A magnetic field changes the energy of the vacuum through the electrons' quantum fluctuations. For a uniform field at zero temperature, with one electron loop included, the energy density can be written as $(B^2/2\mu_0)(\alpha_0/\alpha_{\rm eff})$, where $\alpha_0$ is the measured fine-structure constant. Panel (a) shows the levels that enter the loop, at zero momentum along the field and in imaginary time; panel (b) shows the resulting shift of $1/\alpha_{\rm eff}$. $M$ is the electron mass as an inverse length, and $B_c=4.4\times10^9$ T.

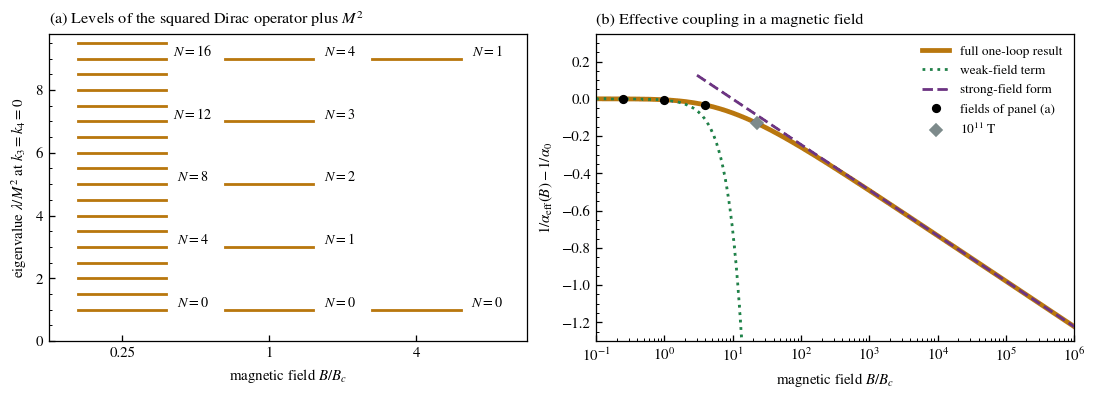

**1. At what field would the level $N=1$ lie as high as $N=3$ does in the middle column?**

Follow the upper rung of the right column leftwards. It lines up with $N=4$ in the middle and $N=16$ on the left, so equal heights mean equal products $NB$. The middle column has $B=B_c$, so $N=1$ reaches the height of its $N=3$ rung at $B=3B_c$.

**2. What law does the straight part of panel (b) follow?**

Between $10^4$ and $10^6$ the solid curve drops by about 0.49. Two decades are $2\ln10=4.61$ in $\ln B$, so the slope is about $-0.106$, which matches $-1/(3\pi)$. Equal factors in field give equal steps in $1/\alpha_{\rm eff}$. Since $\sqrt B$ acts as an inverse length, the slope in $\ln\sqrt B$ is $-2/(3\pi)$: the one-loop running of the charge at short distances.

**3. At $4B_c$ the first gap in panel (a) is already much larger than $M^2$. Why is the black dot for this field still so far from the dashed line?**

Compare the lowest rungs of the three columns. The field lifts every other level but leaves $N=0$ where the mass puts it. The mass therefore drops out only slowly: this level supplies the leading correction to the dashed form, proportional to $x\ln x$ with $x=B_c/2B$. For small $x$ the correction is negative, so the solid curve approaches the dashed one from below.

**4. The curve contains electrons only. What is the shift at $10^6B_c$ if muons, 207 times heavier, are included?**

A lepton's loop shift depends only on the field divided by its own critical field, which grows as mass squared. The muon's curve is thus the electron's curve moved right by a factor $207^2\approx4.3\times10^4$. At $10^6B_c$ the muon sees

$$\frac{10^6}{4.3\times10^4}\approx23$$

of its own critical fields. Find 23 on the axis of panel (b): it falls almost exactly on the grey diamond. One-loop contributions add, so the diamond's height joins that of the curve's right-hand end, giving about $-1.35$. Far above both critical fields, the two leptons together would double the slope found in question 2.